Thermal noise of a uniform cantilever: modal shares and the optical lever

1. "A uniform cantilever at temperature T."
The premises are these. The beam has length L, constant bending stiffness EI and constant mass per length. It is clamped at x = 0 and free at x = L, follows Euler–Bernoulli theory with small slopes, and is in classical thermal equilibrium. Write ξ = x/L, w(ξ) for the deflection, a prime for d/dξ, z = w(1) for the tip deflection, and kBT for Boltzmann's constant times T. Angle brackets are equilibrium averages, and variances are taken about the mean shape.

2. "The spring constant k."
Here k means static end force divided by tip deflection. A force P at the end produces the bending moment P(L − x), so d²w/dx² = P(L − x)/EI. Two integrations from the clamp give

w = P(3Lx² − x³)/(6EI), z = PL³/(3EI), dw/dx at the end = PL²/(2EI).

Hence k = 3EI/L³, and the static end slope is 3z/(2L). The bending energy is

U = (EI/2) ∫ (d²w/dx²)² dx = (k/6) ∫₀¹ (w″)² dξ.

3. "cos a cosh a = −1."
A free vibration has a shape φ with φ⁗ = a⁴φ, where φ(0) = φ′(0) = 0 and φ″(1) = φ‴(1) = 0. The clamped end leaves, up to scale,

φ = cosh aξ − cos aξ − σ(sinh aξ − sin aξ).

Abbreviate C = cosh a, S = sinh a, c = cos a, s = sin a. Zero moment at the free end requires σ = (C + c)/(S + s). Zero shear requires S − s = σ(C + c). Together they give (C + c)² = S² − s², and C² − S² = c² + s² = 1 reduces this to Cc = −1. The positive roots in increasing order are aₙ, with shapes φₙ.

4. "The modes are independent."
Integrate by parts twice. The end conditions remove every boundary term, so

∫ φₘ″φₙ″ dξ = aₘ⁴ ∫ φₘφₙ dξ.

Exchanging m and n leaves the left side unchanged, so ∫ φₘφₙ dξ = 0 for m ≠ n, and the curvatures are orthogonal too. Scale the shapes so that ∫ φₙ² dξ = 1. With w = Σ qₙφₙ the energy becomes

U = (k/6) Σ aₙ⁴qₙ².

There are no cross terms, so the Boltzmann distribution makes the qₙ independent Gaussian variables. Equipartition sets (k/6)aₙ⁴⟨qₙ²⟩ = kBT/2, hence

⟨qₙ²⟩ = 3kBT/(k aₙ⁴).

5. "The tip value is 2."
The factor 12 in the modal share needs φₙ(1)², which follows without explicit integration of the shape. Multiply φ⁗ = a⁴φ by ξφ′ and integrate. With N = ∫ φ² dξ, the right side is

a⁴ ∫ ξφφ′ dξ = a⁴[φ(1)² − N]/2.

On the left, integration by parts gives

∫ ξφ′φ⁗ dξ = −∫ φ′φ‴ dξ − ∫ ξφ″φ‴ dξ
= ∫ (φ″)² dξ + ½ ∫ (φ″)² dξ = (3/2)a⁴N.

The last step uses comment 4 with m = n. Equating the sides gives φ(1)² = 4N, so a normalised mode has φₙ(1)² = 4. Its contribution to the tip variance is therefore

⟨z²⟩ₙ = 4⟨qₙ²⟩ = (12/aₙ⁴) kBT/k.

For n = 1, a₁ = 1.8751 and the share is 97.1 percent.

6. "The shares add up to one."
This needs completeness, and the curvatures supply it. Let ψₙ = φₙ″/aₙ². By comment 4 these functions are orthonormal. They satisfy ψₙ⁗ = aₙ⁴ψₙ with ψₙ(1) = ψₙ′(1) = 0 and ψₙ″(0) = ψₙ‴(0) = 0, which is the same cantilever problem clamped at the other end. Conversely, two derivatives of any eigenfunction of that reversed problem give a shape of the original one, so none is missing. The reversed problem is regular and self-adjoint, hence its eigenfunctions are complete on 0 ≤ ξ ≤ 1, and Parseval's theorem applies.

Because φₙ(0) = φₙ′(0) = 0,

φₙ(1) = ∫₀¹ (1 − ξ)φₙ″ dξ, so φₙ(1)/aₙ² = ∫₀¹ (1 − ξ)ψₙ dξ.

Parseval's theorem for the function 1 − ξ now gives

Σ φₙ(1)²/aₙ⁴ = ∫₀¹ (1 − ξ)² dξ = 1/3.

Inserting φₙ(1)² = 4 yields Σ 12/aₙ⁴ = 1, and therefore ⟨z²⟩ = kBT/k.

7. "The optical lever reads deflection."
It reads slope. Take a small light spot at the free end and a detector signal Gθ, where θ = dw/dx at x = L and G is the same constant in calibration and measurement. Calibration applies a known static deflection through a normal force at the end, without an end moment. By comment 2 the signal per deflection is then 3G/(2L). Dividing the thermal signal by this factor gives the apparent deflection

z* = (2L/3)θ = (2/3)w′(1).

The constant G has cancelled, but the static shape has stayed in the factor 2/3.

8. "The total apparent variance is 4kBT/(3k)."
The end slope of a mode is φₙ′(1) = ∫₀¹ φₙ″ dξ. Parseval's theorem for the constant function 1 gives

Σ φₙ′(1)²/aₙ⁴ = ∫₀¹ 1² dξ = 1.

Therefore

⟨z*²⟩ = (4/9) Σ φₙ′(1)²⟨qₙ²⟩ = (4/9)(3kBT/k) = 4kBT/(3k).

9. "Where does the extra third come from?"
Parseval's theorem for the pair 1 − ξ and 1 gives Σ φₙ(1)φₙ′(1)/aₙ⁴ = ∫₀¹ (1 − ξ) dξ = 1/2. Hence

⟨z*z⟩ = (2/3)(3kBT/k)(1/2) = kBT/k = ⟨z²⟩.

The difference z* − z is thus uncorrelated with z, and its variance is 4kBT/(3k) − kBT/k = kBT/(3k). The extra third is slope fluctuation that is independent of the tip deflection.

10. "Apply the correction to the first mode."
The factor 4/3 belongs to the sum over all modes. A single mode needs its own factor bₙ, defined by ⟨z*²⟩ₙ = bₙkBT/k. From comments 4 and 7, bₙ = (4/3)φₙ′(1)²/aₙ⁴. Differentiating the shape in comment 3 and inserting σ gives

φ′(1) = a[(S + s)² − (C² − c²)]/(S + s) = 2aSs/(S + s).

The same substitution gives φ(1) = 2(Cs − cS)/(S + s). With Cc = −1 one has C²s² = S² and c²S² = s², so (Cs − cS)² = (S + s)² and φ(1)² = 4. By comment 5 the shape as written is already normalised, and

bₙ = (16/3) [sin aₙ sinh aₙ/(sin aₙ + sinh aₙ)]²/aₙ².

The first four modes give:

n = 1: aₙ = 1.8751, 12/aₙ⁴ = 0.97069, bₙ = 0.8174
n = 2: aₙ = 4.6941, 12/aₙ⁴ = 0.02472, bₙ = 0.2511
n = 3: aₙ = 7.8548, 12/aₙ⁴ = 0.00315, bₙ = 0.0863
n = 4: aₙ = 10.996, 12/aₙ⁴ = 0.00082, bₙ = 0.0441
Sum of the four: 0.99938 for the deflection and 1.1989 for the apparent deflection.

The lever lowers the first entry and raises the other three.

11. "Sum enough modes."
The two sums converge at different rates. For large n, cos aₙ = −1/cosh aₙ tends to 0, so aₙ approaches (n − 1/2)π, sin² aₙ tends to 1, and bₙ approaches 16/(3aₙ²). The terms of the apparent sum fall as 1/n², those of the deflection sum as 1/n⁴. A measured total therefore calls for the factor 4/3 when it includes all modes, while a measured first mode calls for b₁:

k = b₁kBT/⟨z*²⟩₁.

The deflection sum is nearly complete after one mode, while the apparent sum is still climbing towards 4/3 at the right edge of the plot. Both are variances in units of kBT/k, summed over the first N modes, with points for the four modes of comment 10. The lines, meaningful at whole N, subtract the omitted modes from the totals 1 and 4/3, using 12/aₙ⁴ and 16/(3aₙ²) with aₙ = (n − 1/2)π.

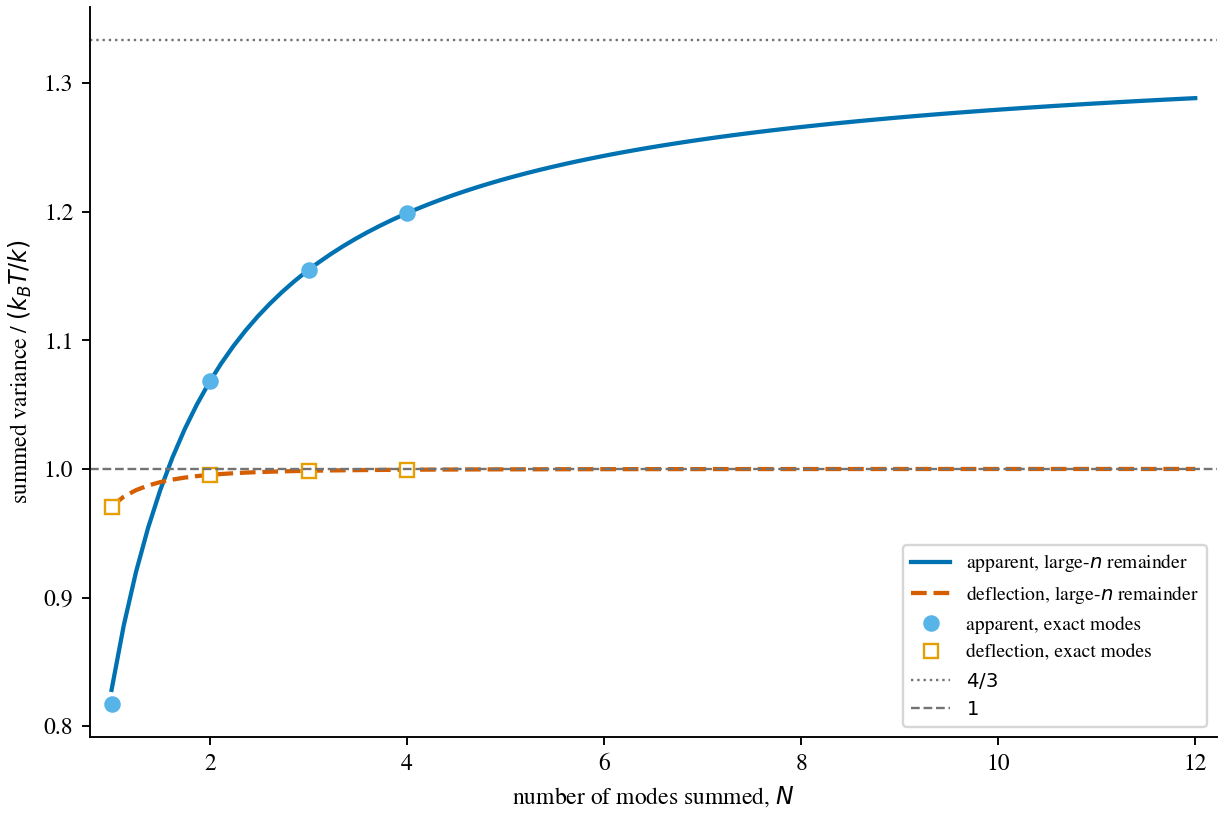

12. "A tipless silicon dioxide cantilever."
Take such a cantilever as a uniform beam satisfying the premises above, at T = 300 K. Let the static end loading calibrate the lever, and let the first mode alone have a root-mean-square apparent deflection of 0.23 nm, a value set for this example. Then

k = 0.8174 × kBT/(0.23 nm)² = 0.0640 N/m.

Omitting both corrections, that is, setting k = kBT/⟨z*²⟩₁, would give 0.0783 N/m, too large by 22.3 percent. Using the deflection share 12/a₁⁴ but ignoring the slope readout would give 0.0760 N/m, still too large by 18.7 percent.

With the corrected k, the actual root-mean-square tip deflection over all modes is √(kBT/k) = 0.254 nm. The lever's apparent value over all modes is √(4kBT/(3k)) = 0.294 nm.